Gain correction for capacitively coupled pixels

The mean and the variance of a uniformly lit pixel yield the conversion gain if the signal is proportional to a Poisson count. Capacitive coupling between pixels keeps the mean and lowers the variance, so the ratio of the two falls below the gain. The missing variance sits in the covariances between pixels. Five pixels suffice to show this in closed form.

Premises and conventions

A silicon p-i-n diode array is joined pixel by pixel to a readout circuit. Light of wavelength 850 nm has the photon energy 1.46 eV. This lies above the silicon gap of 1.12 eV (compiled value at 300 K, Wing 2021) and below twice the gap, so one photon cannot supply the gap energy of two electron-hole pairs. Each detected photon is taken to give one pair and one collected charge e.

The number of charges collected in pixel i during one frame is Nᵢ. The light is uniform with Poisson statistics, every photon is detected independently with the same probability, and dark charge is left out. The Nᵢ are then independent Poisson variables with

⟨Nᵢ⟩ = μ, Var Nᵢ = μ.

The signal Sᵢ is counted in digital numbers (DN), with its fixed offset subtracted. The gain K is the signal per electron under uniform charge, in DN per electron. Means, variances and covariances are taken over repeated frames, with the mean of each pixel subtracted from that pixel. Readout noise is set to zero at first.

The smallest cell

On a square lattice a pixel has four nearest neighbours. A model in which these are distinct needs at least five pixels, and five are enough. Give the pixel at integer coordinates (x, y) the label

n = x + 2y modulo 5,

and identify all pixels with the same label. The neighbours of n carry the labels n ± 1 and n ± 2, which are the four other labels. Each pixel of this periodic cell therefore has every other pixel as a nearest neighbour, once.

Let each collecting node have the capacitance C_g to fixed potentials and the capacitance C_c to each neighbour, both independent of voltage. With Vᵢ the magnitude of the voltage change since reset, charge balance reads

eNᵢ = C_g Vᵢ + C_c Σⱼ≠ᵢ (Vᵢ − Vⱼ).

Write V_tot for the sum of all five voltages. The sum over j ≠ i is 5Vᵢ − V_tot, so

eNᵢ = (C_g + 5C_c) Vᵢ − C_c V_tot.

Adding the five equations cancels the coupling terms and gives V_tot = e N_tot / C_g, where N_tot is the total number of charges. Inserting this and solving for Vᵢ,

C_g Vᵢ / e = [C_g Nᵢ + C_c N_tot] / (C_g + 5C_c).

The readout is linear, Sᵢ = K C_g Vᵢ / e. This fits the definition of K, because equal charges N on all nodes give Sᵢ = KN. Define

a = C_c / (C_g + 5C_c).

Then 1 − 5a = C_g / (C_g + 5C_c), and the signal becomes

Sᵢ = K [(1 − 4a) Nᵢ + a Σⱼ≠ᵢ Nⱼ].

A charge on one node thus contributes the fraction 1 − 4a to its own pixel and a to each of the four others. The fractions add to 1. For positive C_g and C_c, a lies between 0 and 1/5. The setting a = 0.02 corresponds to C_c / C_g = a / (1 − 5a) = 0.0222.

Variance and covariance

The mean signal is ⟨Sᵢ⟩ = Kμ, since the fractions add to 1. Independent charges contribute to the variance with the squares of their fractions:

Var Sᵢ = K²μ q, q = (1 − 4a)² + 4a² = 1 − 8a + 20a².

For two different pixels, the charge on either of them contributes (1 − 4a)a to the covariance, and each of the three remaining charges contributes a²:

Cov(Sᵢ, Sⱼ) = K²μ [2a(1 − 4a) + 3a²] = K²μ (2a − 5a²).

The variance and the four covariances of one pixel add to

K²μ [1 − 8a + 20a² + 4(2a − 5a²)] = K²μ.

The terms in a and in a² cancel separately, so the full shot variance returns for every a in the model.

The same result follows from the modes of the cell. The coupling matrix has the elements 1 − 4a on the diagonal and a elsewhere. It multiplies the uniform pattern by 1 and each of the four independent patterns with zero sum by 1 − 5a. The variance of one pixel is the average over these five modes:

q = [1 + 4(1 − 5a)²] / 5.

Coupling damps the differences between pixels and leaves their sum unchanged. The sum of covariances belonging to one pixel is one fifth of the variance of the total signal, and the total signal is K N_tot, with variance 5K²μ.

The two gain estimates

The ratio formed from single-pixel data is

K_app = Var Sᵢ / ⟨Sᵢ⟩ = qK.

Since 1 − q = 4a(2 − 5a) is positive for 0 < a < 1/5, K_app is smaller than K. The corrected estimate is

K = [Var Sᵢ + Σⱼ≠ᵢ Cov(Sᵢ, Sⱼ)] / ⟨Sᵢ⟩.

It requires no knowledge of a. The coupling itself follows from the same data: q is the variance divided by the full covariance sum, and because 1 − 5a is positive,

a = {1 − √[(5q − 1)/4]} / 5.

For numbers, take an assumed gain K = 0.25 DN per electron and an assumed mean charge μ = 20000 electrons. With a = 0.02 the model gives:

Mean signal: 5000 DN
Variance factor q: 0.848
Variance of one pixel: 1060 DN²
Covariance of each pair: 47.5 DN²
Variance plus four covariances: 1250 DN²
Gain from the variance alone: 0.212 DN per electron
Gain from the covariance sum: 0.250 DN per electron

The error passes on to the inferred charge. Dividing the mean signal by K_app gives μ/q, which is 2.358 × 10⁴ electrons in place of 20000, an excess of 17.9 percent. A quantum efficiency obtained from this charge and a known photon number is too large by the same factor 1/q.

The gain from the variance alone falls further below the gain from the covariance sum as a increases, while the latter stays at K. Both estimates for the five-pixel cell are plotted against a in units of K, with K = 0.25 DN per electron and μ = 20000 electrons held fixed. Towards the limit a = 1/5, the variance alone returns only one fifth of the gain.

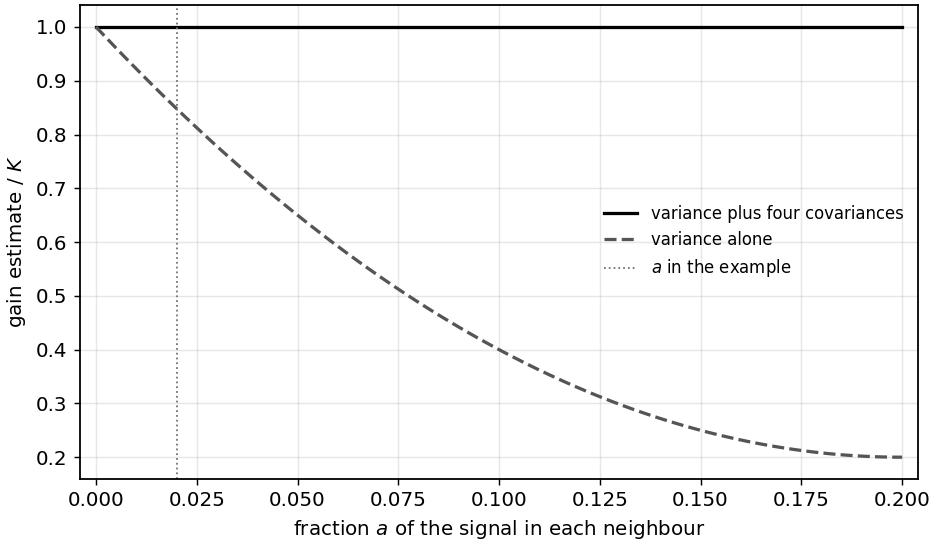

Comparison with the general statement

Now take an infinite square lattice with independent charges of mean and variance μ. Let h(m) be the fraction of a charge's signal that appears at displacement m, with Σ|h| finite and Σh = 1. The covariance of two pixels separated by the lag ℓ is

C(ℓ) = K²μ Σₘ h(m) h(m + ℓ).

At zero lag this is the variance K²μ Σh². Summing over all lags lets the two factors be summed independently:

Σ_ℓ C(ℓ) = K²μ (Σh)² = K²μ.

The five-pixel result is this statement for a periodic cell. The comparison can be made term by term if h(0) = 1 − 4a, h = a at the four nearest neighbours, and h = 0 elsewhere. In units of K²μ, the covariances at a = 0.02 are:

Lag (0, 0), one term: (1 − 4a)² + 4a² = 0.848
Lags (±1, 0) and (0, ±1), four terms: 2a(1 − 4a) = 0.0368 each
Lags (±1, ±1), four terms: 2a² = 8.00 × 10⁻⁴ each
Lags (±2, 0) and (0, ±2), four terms: a² = 4.00 × 10⁻⁴ each

All other lags give zero. Under the label rule, each of the three groups of four lags covers the label differences 1, 2, 3 and 4 once. Each pair covariance in the cell is therefore the sum of one term from each group,

2a(1 − 4a) + 2a² + a² = 2a − 5a²,

or 0.0380 in the same units. None of the twelve nonzero lags has label difference 0, so the variance is the same in the cell and on the infinite lattice. The cell merges covariances of different lags and preserves their sum.

The nearest-neighbour kernel is a separate premise on the infinite lattice. There, the capacitor network obeys

C_g h(m) + C_c Σₙ [h(m) − h(n)] = C_g δ(m),

where n runs over the four neighbours of m, and δ(m) is 1 at m = 0 and 0 elsewhere. At m = (1, 1) a nearest-neighbour kernel would make the left side −2aC_c, whereas the right side is 0. The kernel of the network hence extends further. For its absolutely summable solution, summing the equation over m cancels the coupling terms and gives Σh = 1, so the covariance sum still equals K²μ. The variance factor is then Σh² for the extended kernel.

What the covariance sum requires

Coupling must be distinguished from random sharing of carriers. Suppose that each carrier, independently of the others, is collected at displacement m with probability h(m). Carriers generated in one pixel then contribute

h(1 − h)μ + h²μ = hμ

to the variance of the count at that displacement. The first term is the random choice of each carrier, the second the fluctuation of their number. Summing over all source pixels gives the full variance μ. For two different destinations with probabilities h₁ and h₂, the same two causes contribute −h₁h₂μ and +h₁h₂μ, so the covariance vanishes. Random sharing needs no correction, and the covariance sum gives K in this case too.

The subtraction of means also matters. If the average over the five pixels of each frame is removed from that frame, the residuals add to zero. The covariance of any one residual with the sum of all five is then zero, and the estimate of K vanishes. The mean must be taken for each pixel over frames, as stated at the start.

Readout noise that is independent of the charges, with the same covariances in lit and dark frames, adds its covariances to those of the signal. Subtracting the dark-frame value at each lag before summing restores the formulas above.

Problem

On the infinite lattice with the nearest-neighbour kernel, the covariance sum is stopped after the four nearest lags. Find the resulting gain estimate.

Solution. The retained terms give

(1 − 4a)² + 4a² + 8a(1 − 4a) = 1 − 12a².

The estimate is (1 − 12a²)K. For a = 0.02 the factor is 0.9952, and the assumed gain is returned as 0.2488 DN per electron. The terms linear in a have cancelled. The missing 12a² consists of 8a² from the four diagonal lags and 4a² from the four lags of two pixels along the axes.